Dear colleague,

Take the afterglow of your pulsed SF$_6$ plasma at 20 mTorr, with the power switched off at $t=0$. The question is when the electrons are gone and the ion–ion stage begins. I first set down a wrong solution, marked as such, and then mend it.

## The model

Let $n_e$, $n_+$ and $n_-$ be volume-averaged densities of electrons, positive ions and negative ions, all ions singly charged. A subscript 0 marks the value at $t=0$, and $\alpha=n_{-0}/n_{e0}$, here 30. The premises are:

- The plasma is quasineutral, $n_+=n_e+n_-$, and the walls together draw no net current.
- Ionisation and detachment stop at $t=0$.
- Electrons attach at a constant frequency $\nu_a$.
- Positive ions reach the walls at the rate $\nu_L n_+$ per unit volume, with constant $\nu_L$.
- Negative ions stay trapped by the wall potential as long as electrons remain.
- Negative ions far outnumber electrons, and recombination is slow enough for $n_-$ to stay near its initial value until the electrons are gone.

For numbers I take undissociated SF$_6$ at an assumed gas temperature of 300 K. The ideal-gas law gives a gas density of 6.44 × 10¹⁴ cm$^{-3}$. With an assumed attachment coefficient of 10⁻¹⁰ cm$^3$/s, the attachment frequency is $\nu_a=$ 6.44 × 10⁴ s$^{-1}$. The wall-loss frequency is assumed to be $\nu_L=$ 2000 s$^{-1}$. The times below therefore belong to this model, not to your particular chamber.

## A wrong attempt

**The argument in this section is wrong, and so is its answer.**

> Electrons disappear by attachment and at the walls. Every positive ion that reaches a wall is matched by one electron. Positive ions have the wall-loss frequency $\nu_L$, so electrons have it too:
>
> $$\frac{dn_e}{dt}=-\nu_a n_e-\nu_L n_e .$$
>
> The solution is
>
> $$n_e=n_{e0}\,e^{-(\nu_a+\nu_L)t}.$$
>
> The electrons never vanish, so the ion–ion stage has no definite beginning. As a working mark, take the time at which $n_e/n_{e0}$ has fallen to $f$:
>
> $$t_f^{\rm wrong}=\frac{\ln(1/f)}{\nu_a+\nu_L}.$$
>
> With $f=$ 0.01 this is 69.4 µs.

## The symptom

Count the charge. Let $R$ be the ion–ion recombination rate per unit volume. The two ion balances are

$$\frac{dn_+}{dt}=-\nu_L n_+-R,\qquad \frac{dn_-}{dt}=\nu_a n_e-R .$$

Define the charge density in units of the elementary charge, $\rho=n_+-n_--n_e$. Together with the electron equation of the wrong attempt, the ion balances give

$$\frac{d\rho}{dt}=-\nu_L(n_+-n_e)=-\nu_L(n_-+\rho).$$

The attachment terms and the recombination terms have cancelled. What is left is a net positive current to the walls, which leaves the plasma negatively charged. For constant $n_-$ and $\rho(0)=0$,

$$\rho=-n_-\left(1-e^{-\nu_L t}\right).$$

At the supposed mark of 69.4 µs, the magnitude of this charge density is 3.89 times $n_{e0}$. The plasma would hold more unbalanced negative charge than it had electrons at the start. That contradicts the quasineutrality from which we set out.

## The faulty line

The fault lies in this step:

> Positive ions have the wall-loss frequency $\nu_L$, so electrons have it too.

Zero net current equates the *rates* at which the two species reach the walls, not their *frequencies*. The positive-ion rate is $\nu_L n_+$, so the electron wall-loss rate is also $\nu_L n_+$. Divided by $n_e$, it gives an electron wall-loss frequency

$$\nu_L\frac{n_+}{n_e}=\nu_L\left(1+\frac{n_-}{n_e}\right).$$

At $t=0$ this is $1+\alpha$, or 31, times the frequency in the wrong attempt. As $n_e$ falls at nearly constant $n_-$, the frequency rises without bound, while the wall-loss rate tends to the finite value $\nu_L n_-$. An exponential decay would require a constant frequency.

## The mended derivation

Subtract the negative-ion balance from the positive-ion balance and use $n_e=n_+-n_-$. Recombination cancels:

$$\frac{dn_e}{dt}=-\nu_a n_e-\nu_L n_+ .$$

Since $n_-\gg n_e$, replace $n_+$ by $n_-$ and hold $n_-$ constant:

$$\frac{dn_e}{dt}=-\nu_a n_e-\nu_L n_- .$$

The last term does not depend on $n_e$. Adding the constant $\nu_L n_-/\nu_a$ to $n_e$ gives a quantity that decays exponentially, so

$$n_e(t)=\left(n_{e0}+\frac{\nu_L n_-}{\nu_a}\right)e^{-\nu_a t}-\frac{\nu_L n_-}{\nu_a}.$$

This reaches zero when $e^{\nu_a t}=1+\nu_a n_{e0}/(\nu_L n_-)$. The disappearance time is therefore

$$\boxed{\,t_*=\frac{1}{\nu_a}\ln\!\left(1+\frac{\nu_a n_{e0}}{\nu_L n_-}\right)\,}$$

With $b=\nu_a/(\nu_L\alpha)$, which is 1.07 here, it reads $t_*=\ln(1+b)/\nu_a$. For your plasma the model gives $t_*=$ 11.3 µs.

In the limit $\nu_a\to0$ the result becomes $t_*=n_{e0}/(\nu_L n_-)$. This is the initial electron density divided by a constant wall-loss rate, as it must be when attachment is absent.

The solution holds for $0\le t\le t_*$. At $t_*$ its derivative is still $-\nu_L n_-$, so continuing it would make the electron density negative. The trapping premise has to end there. With no electrons left, quasineutrality requires $n_+=n_-$, and each positive ion lost to the walls must be matched by a negative ion. This is the beginning of the ion–ion stage.

## A check on the constant negative-ion density

Without recombination, the model can be solved without freezing $n_-$. The positive ions then obey $n_+=n_{+0}e^{-\nu_L t}$, with $n_{+0}=(1+\alpha)n_{e0}$. Insert this into $dn_e/dt=-\nu_a n_e-\nu_L n_+$. For $\nu_a\ne\nu_L$,

$$n_e=e^{-\nu_a t}\left[n_{e0}-\nu_L n_{+0}\,\frac{e^{(\nu_a-\nu_L)t}-1}{\nu_a-\nu_L}\right],$$

and the electrons vanish at

$$t_*^{\rm full}=\frac{1}{\nu_a-\nu_L}\ln\!\left[1+\frac{\nu_a-\nu_L}{\nu_L(1+\alpha)}\right].$$

The value is 11.2 µs. The boxed formula is longer by 1.5 %, which is the combined effect of freezing $n_-$ and replacing $n_+$ by $n_-$ in this recombination-free case.

## The size of the error

To compare like with like, use the same mark $n_e=f n_{e0}$ in the mended solution:

$$t_f=\frac{1}{\nu_a}\ln\frac{1+b}{1+bf}.$$

The electrons lost to the walls up to $t_*$ number $\nu_L n_-t_*$ per unit volume. As a fraction of $n_{e0}$ this is $\ln(1+b)/b$; the remainder has attached. In the wrong attempt the wall fraction is $\nu_L/(\nu_a+\nu_L)$ over the whole decay.

| Quantity | Wrong attempt | Mended model |
|---|---:|---:|
| Time to reach $n_e/n_{e0}=$ 0.01 | 69.4 µs | 11.2 µs |
| Time at which $n_e=0$ | none | 11.3 µs |
| $n_e/n_{e0}$ at $t_*$ | 0.472 | 0 |
| Fraction of electrons lost to the walls | 0.0301 | 0.679 |

The wrong attempt overestimates the time to the common mark by a factor of 6.22. At the moment when the mended model has no electrons left, the wrong one still keeps 47 % of them.

Compared with the exponential of the wrong attempt, the mended electron density falls faster from the start and reaches zero at $t_*$, while the exponential runs on in a long tail. Both curves show $n_e/n_{e0}$ against time for $\alpha=$ 30, $\nu_a=$ 6.44 × 10⁴ s$^{-1}$ and $\nu_L=$ 2000 s$^{-1}$. Beyond $t_*$ the mended curve is drawn at zero, since no electrons are left.

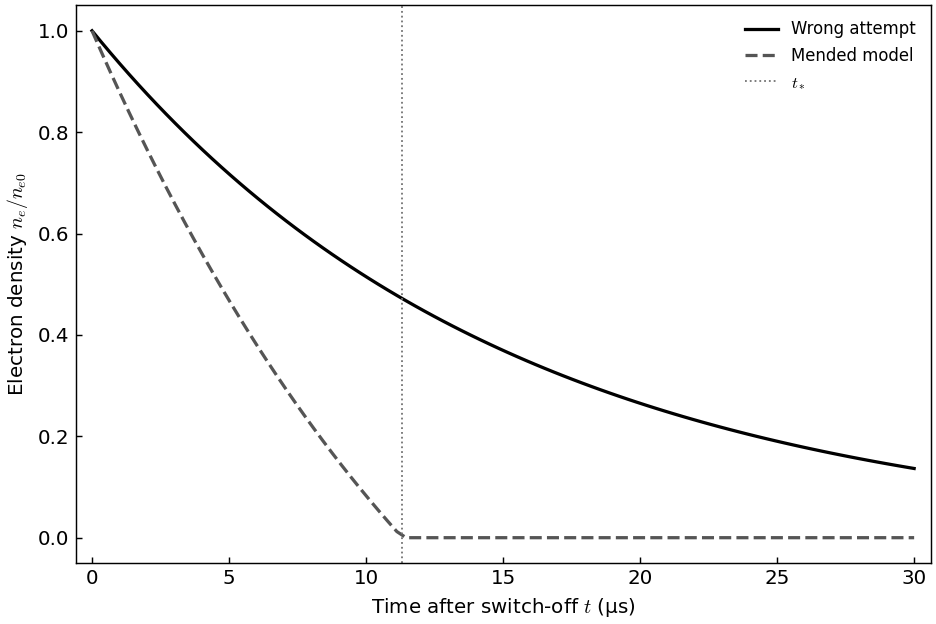

Because $\nu_L$ is assumed, here is the same comparison with that frequency halved and doubled:

| $\nu_L$ (s$^{-1}$) | $t_f^{\rm wrong}$ (µs) | $t_*$ (µs) |
|---:|---:|---:|
| 1000 | 70.4 | 17.8 |
| 2000 | 69.4 | 11.3 |
| 4000 | 67.4 | 6.67 |

The mended time responds far more strongly to the wall loss, because there $\nu_L$ is multiplied by $n_-$ instead of $n_e$.

## What to look for in your decay curve

The logarithmic slope of the mended solution is

$$-\frac{d\ln n_e}{dt}=\nu_a+\nu_L\frac{n_-}{n_e}.$$

On a logarithmic plot the curve therefore steepens until $t_*$. Its initial slope is $S=\nu_a+\alpha\nu_L$, which is 1.24 × 10⁵ s$^{-1}$ here. If you read this slope as the attachment frequency alone, you overestimate $\nu_a$ by the factor $1+1/b$, or 1.93.

The initial slope and the disappearance time together separate the two losses. Their product depends on $b$ alone:

$$S t_*=\left(1+\frac1b\right)\ln(1+b).$$

Its derivative with respect to $b$ is $[b-\ln(1+b)]/b^2$, which is positive for $b>0$, so a value of $St_*$ above 1 fixes one value of $b$. Then $\nu_a=\ln(1+b)/t_*$ and $\alpha\nu_L=\nu_a/b$. For the model plasma the product is 1.41. If your curve satisfies the premises above, these two readings give you both the attachment frequency and the wall loss that ends the electron stage.